\section*{Question}

I am modelling the solvent strip of a phosphorus-implanted methacrylate resist on a silicon wafer. In my model the implant has turned the top of the resist into a stiff crust of thickness $h$, bonded to soft resist underneath. Solvent enters, the film swells, and the crust may wrinkle.

At what compressive strain does the flat crust become unstable, and at what wavelength? The wafer stops the film from expanding sideways, so which strain do I compare with the threshold? I would like to work through the derivation in steps.

\section*{Answer}

Count compressive strain and compressive force as positive. Let the crust have Young's modulus $E_f$, Poisson ratio $\nu_f$ and plane-strain modulus $\bar E_f=E_f/(1-\nu_f^2)$. Let the soft layer be incompressible with shear modulus $\mu$. Its Young's modulus is then $3\mu$, its Poisson ratio is $1/2$, and its plane-strain modulus is $\bar E_s=3\mu/(1-1/4)=4\mu$.

If the crust is compressed along one in-plane direction and held at fixed length along the other, the threshold strain and wavelength on a deep layer are
\begin{equation}
\varepsilon_c=\frac14\left(\frac{3\bar E_s}{\bar E_f}\right)^{2/3},\qquad
\lambda_c=2\pi h\left(\frac{\bar E_f}{3\bar E_s}\right)^{1/3}.
\end{equation}
Both moduli are plane-strain moduli. Swelling on a wafer compresses the crust along both in-plane directions, and the threshold for the swelling strain is then $\varepsilon_c/(1+\nu_f)$.

The premises are these:
\begin{itemize}
\item Both materials are isotropic and linearly elastic, and the strains are small.
\item The crust bends as a thin plate, and the layer is attached at the plate's middle plane.
\item The crust is free of stress before the solvent arrives.
\item Solvent does not move while a wrinkle forms, so the swollen layer keeps its volume.
\item Stress already present in the soft layer is left out of its response to the wrinkle.
\end{itemize}

The five problems below build the result from these premises.

\subsection*{Problem 1: the energy of a wrinkle}

A flat crust carries a compressive force $N$ per unit width along $x$, and its projected length is fixed. It is displaced into the layer by $w=A\cos kx$, with no in-plane displacement at first order in $A$. The layer pushes back with a normal pressure $Kw$. At what $N$ does the wrinkle cost no energy at order $A^2$?

\textbf{Solution.} Three energies per unit area compete.

\emph{Bending.} At distance $\eta$ from the middle plane, bending produces a strain of magnitude $|\eta\,w''|$. Integrating the energy density $\frac12\bar E_f(\eta w'')^2$ through the thickness gives $\frac12 D(w'')^2$, with
\begin{equation}
D=\int_{-h/2}^{h/2}\bar E_f\,\eta^2\,d\eta=\frac{\bar E_f h^3}{12}.
\end{equation}
The mean of $(w'')^2$ over a wavelength is $k^4A^2/2$, so bending costs $Dk^4A^2/4$.

\emph{Layer.} The stored energy is the mean of $\frac12 Kw^2$, which is $KA^2/4$. Shear traction at the surface does no work at this order, because the in-plane displacement there is zero.

\emph{Compression.} A slope $w'$ lengthens the crust by $w'^2/2$ per unit projected length, and this relieves the compressive strain. The mean relief is $k^2A^2/4$, so the compressive energy changes by $-Nk^2A^2/4$. A periodic in-plane displacement of second order has a derivative with zero mean and leaves this term unchanged.

The sum is
\begin{equation}
\Delta U=\frac{A^2}{4}\left(Dk^4+K-Nk^2\right).
\end{equation}
It vanishes at
\begin{equation}
N(k)=Dk^2+\frac{K}{k^2}.
\end{equation}
Above this force, a wrinkle of wavenumber $k$ lowers the energy.

\subsection*{Problem 2: the stiffness of the soft layer}

The soft layer has thickness $H$ and is bonded to a rigid wafer. Its top surface is displaced by $A\cos kx$ along $z$, which points into the layer, and has no displacement along $x$. Find $K$, and its limit for a deep layer.

\textbf{Solution.} Write the displacement along $z$ as $W(z)\cos kx$. Incompressibility then fixes the displacement along $x$ as
\begin{equation}
u=-\frac{W'(z)}{k}\sin kx .
\end{equation}
With pressure $p$, equilibrium along $x$ reads $\partial_x p=\mu\nabla^2u$, and this integrates to
\begin{equation}
p=\frac{\mu}{k^2}\left(W'''-k^2W'\right)\cos kx .
\end{equation}
Equilibrium along $z$, $\partial_z p=\mu\nabla^2(W\cos kx)$, then gives
\begin{equation}
W''''-2k^2W''+k^4W=0 .
\end{equation}

The wafer requires $W=W'=0$ at $z=H$. With $\zeta=k(H-z)$, two independent solutions obey this, namely $\zeta\cosh\zeta-\sinh\zeta$ and $\zeta\sinh\zeta$. Let $\kappa=kH$, $S=\sinh\kappa$ and $C=\cosh\kappa$. The combination with zero slope at the top and $W(0)=A$ is
\begin{equation}
W=A\,\frac{(S+\kappa C)(\zeta\cosh\zeta-\sinh\zeta)-\kappa S\,\zeta\sinh\zeta}{\kappa^2-S^2}.
\end{equation}
Three derivatives with respect to $z$ bring a factor $-k^3$, so
\begin{equation}
W'''(0)=2k^3A\,g(\kappa),\qquad g(\kappa)=\frac{SC+\kappa}{S^2-\kappa^2}.
\end{equation}

At the top $W'=0$, so the normal traction is the pressure alone. Dividing it by $A\cos kx$ gives
\begin{equation}
K=2\mu k\,g(kH)=\frac{\bar E_s k}{2}\,g(kH).
\end{equation}
For large $\kappa$ both $SC$ and $S^2$ grow as $e^{2\kappa}/4$, so $g\to1$ and
\begin{equation}
K=\frac{\bar E_s k}{2}\qquad\text{(deep layer)}.
\end{equation}

In this limit $W=A(1+kz)e^{-kz}$. The shear traction at the top is proportional to $W''(0)+k^2W(0)$, which is $-k^2A+k^2A=0$. A deep layer therefore does not pull the crust sideways, and the zero in-plane displacement assumed in Problem 1 is consistent with equilibrium. For finite $H$, it is a constraint imposed by the model.

At every finite depth $g>1$, because $C>S>\kappa>0$ makes the numerator larger than the denominator. The wafer stiffens the layer.

\subsection*{Problem 3: threshold and wavelength}

The crust is compressed by a strain $\varepsilon$ along $x$ and held at fixed length along $y$. The layer is deep. Which wrinkle appears first as $\varepsilon$ grows, and at what strain?

\textbf{Solution.} The other in-plane direction is held, so the stress along $x$ is $\bar E_f\varepsilon$ and $N=\bar E_f h\varepsilon$. Insert this, $D$ and the deep-layer $K$ into $N(k)$, and set $x=kh$ from here on:
\begin{equation}
\varepsilon(x)=\frac{x^2}{12}+\frac{\bar E_s}{2\bar E_f\,x}.
\end{equation}
Bending penalises short waves, and the layer penalises long ones. Setting the derivative to zero gives
\begin{equation}
\frac{x}{6}=\frac{\bar E_s}{2\bar E_f\,x^2}
\quad\Longrightarrow\quad
x_c=\left(\frac{3\bar E_s}{\bar E_f}\right)^{1/3}.
\end{equation}
Both terms of $\varepsilon(x)$ are convex for $x>0$, so this stationary point is the minimum. There $\bar E_s/\bar E_f=x_c^3/3$, and
\begin{equation}
\varepsilon_c=\frac{x_c^2}{12}+\frac{x_c^2}{6}=\frac{x_c^2}{4}
=\frac14\left(\frac{3\bar E_s}{\bar E_f}\right)^{2/3}.
\end{equation}
One third of the threshold pays for bending and two thirds for deforming the layer. The wavelength is $\lambda_c=2\pi h/x_c$, the expression given at the start.

The thickness $h$ has dropped out of the threshold strain. On a deep layer, a crust twice as thick wrinkles at the same strain with twice the wavelength.

If you prefer the layer's Young's modulus $E_s=3\mu$, replace $3\bar E_s$ by $4E_s$. Putting $E_s$ directly in place of $\bar E_s$ would multiply the threshold by $(3/4)^{2/3}$, which is 0.825.

\subsection*{Problem 4: which strain does swelling supply?}

Solvent would expand a detached piece of crust by a linear strain $e$ in every in-plane direction. On the wafer, the film keeps its lateral dimensions. Find the value of $e$ at which the crust wrinkles, and the layer shear modulus at which a given $e$ becomes critical.

\textbf{Solution.} Separate the two parts of the film first. The soft layer is held sideways by the wafer, so its swelling goes into thickness and leaves the lateral length of the crust unchanged. This does not compress the crust. The compression comes from the crust's own blocked expansion $e$. Swelling of the soft layer enters through the values of $\mu$ and $H$ in the swollen state.

The crust has an elastic compressive strain $e$ along both $x$ and $y$, and its top is free. Hooke's law for equal stresses $\sigma$ in the two directions reads $e=(1-\nu_f)\sigma/E_f$. Hence
\begin{equation}
N=\sigma h=\frac{E_f h\,e}{1-\nu_f}=\bar E_f(1+\nu_f)\,h\,e .
\end{equation}
A straight wrinkle still bends the crust in one direction, so $D$ and $K$ are unchanged. Comparing this $N$ with $\bar E_f h\varepsilon_c$ gives
\begin{equation}
e_c=\frac{\varepsilon_c}{1+\nu_f}
=\frac{1}{4(1+\nu_f)}\left(\frac{12\mu}{\bar E_f}\right)^{2/3}.
\end{equation}

The force is the same in every in-plane direction, so wrinkles of every orientation share this threshold. In a pattern made of several waves, the cross terms between different wave vectors average to zero at order $A^2$, and the energies add. If all its waves have the critical wavenumber, such a pattern has the same onset.

Solving for the modulus gives
\begin{equation}
\mu_c=\frac{\bar E_f}{12}\left[4(1+\nu_f)\,e\right]^{3/2}.
\end{equation}
At fixed $e$ and $\bar E_f$, the flat crust is unstable when $\mu<\mu_c$. The solvent can therefore trigger wrinkling in two ways: by raising $e$, or by softening the resist below the crust.

\subsection*{Problem 5: the implanted crust}

Apply the result to a model of the phosphorus-implanted crust on methacrylate resist. The crust is 40 nm thick, and the swollen resist below it is 1000 nm thick. Take these assumed parameters:

\begin{center}
\begin{tabular}{ll}
Young's modulus of the crust, $E_f$ & 5 GPa (assumed)\\
Poisson ratio of the crust, $\nu_f$ & 0.3 (assumed)\\
Shear modulus of the swollen resist, $\mu$ & 2 MPa (assumed)\\
Blocked linear expansion of the crust, $e$ & 1\,\% (assumed)
\end{tabular}
\end{center}

Does the crust wrinkle? How much does the finite depth of the resist change the threshold?

\textbf{Solution.} The plane-strain moduli are $\bar E_f=$ 5.49 GPa and $\bar E_s=4\mu=$ 8 MPa. They give $x_c=$ 0.163.

For compression along one direction, the deep-layer threshold is $\varepsilon_c=$ 0.668\,\%. Swelling loads both directions, so the threshold to use is
\begin{equation}
e_c=\frac{\varepsilon_c}{1+\nu_f},
\end{equation}
which is 0.514\,\%. The wavelength at onset is $\lambda_c=$ 1540 nm.

Now test the deep-layer premise. At this wavelength $kH=$ 4.09, and Problem 2 gives $g=$ 1.024. To include the depth fully, restore $g$ in the threshold curve and minimise
\begin{equation}
\varepsilon_H(x)=\frac{x^2}{12}+\frac{\bar E_s}{2\bar E_f\,x}\;g\!\left(\frac{xH}{h}\right)
\end{equation}
numerically. Dividing the minimum by $1+\nu_f$ gives the finite-depth swelling threshold:

\begin{center}
\begin{tabular}{lll}
 & deep layer & finite depth\\
Threshold $e_c$ (\%) & 0.5139 & 0.5209\\
Wavelength at onset (nm) & 1537 & 1470
\end{tabular}
\end{center}

The wafer raises the threshold by 1.4\,\% of its deep-layer value. The assumed expansion of 1\,\% lies above both thresholds, so the flat crust in this model is unstable and wrinkles.

The swelling strain at which a wrinkle costs no energy is plotted against its wavelength, for a deep layer and for the finite depth, with $h=$ 40 nm, $H=$ 1000 nm, $E_f=$ 5 GPa, $\nu_f=$ 0.3 and $\mu=$ 2 MPa held fixed. The two curves nearly coincide at short wavelengths and separate at long ones, where the wafer stiffens the layer. The assumed expansion of 1\,\% lies above both minima, and every wavelength whose curve runs below that line can lower the energy.

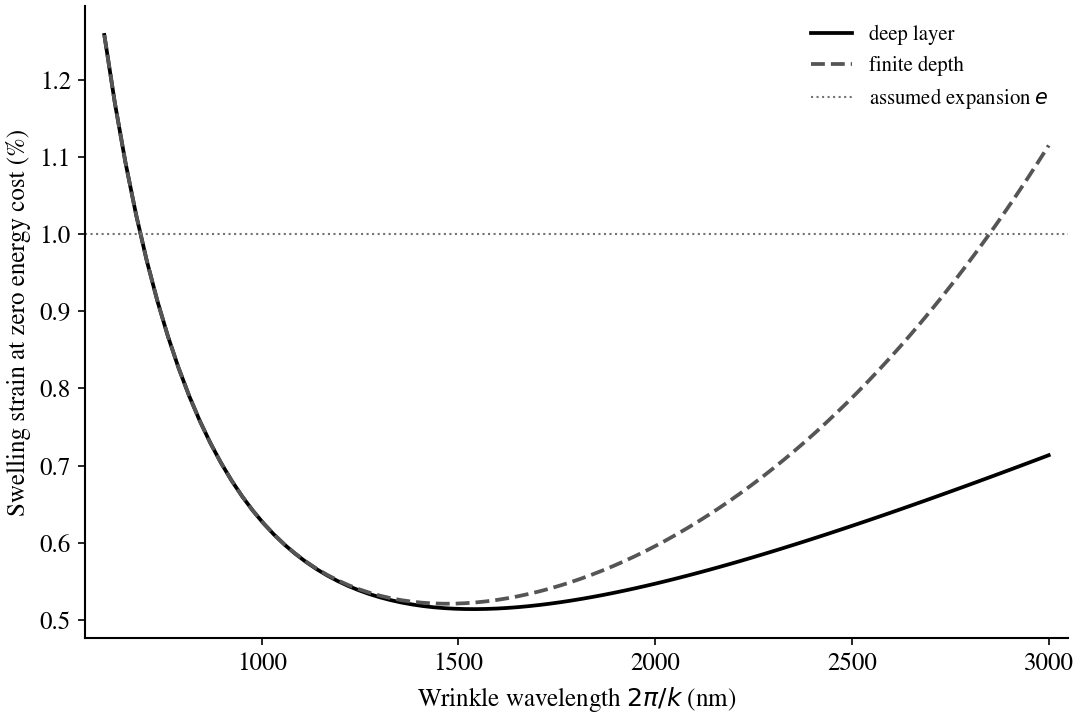

The modulus criterion gives the same verdict. For the assumed expansion, the deep-layer formula yields $\mu_c=$ 5.43 MPa, and the assumed shear modulus of 2 MPa is below it. If the expansion is already present while the resist softens, the deep-layer model becomes unstable as $\mu$ falls through $\mu_c$. If $\mu$ is fixed at its assumed value while the expansion builds up, onset comes at the $e_c$ in the table.

These numbers belong to the model with its assumed parameters. To use it for your own film, insert the swollen-state values of $E_f$, $\nu_f$, $\mu$, $h$ and $H$, and compare the crust's blocked expansion $e$ with $e_c$.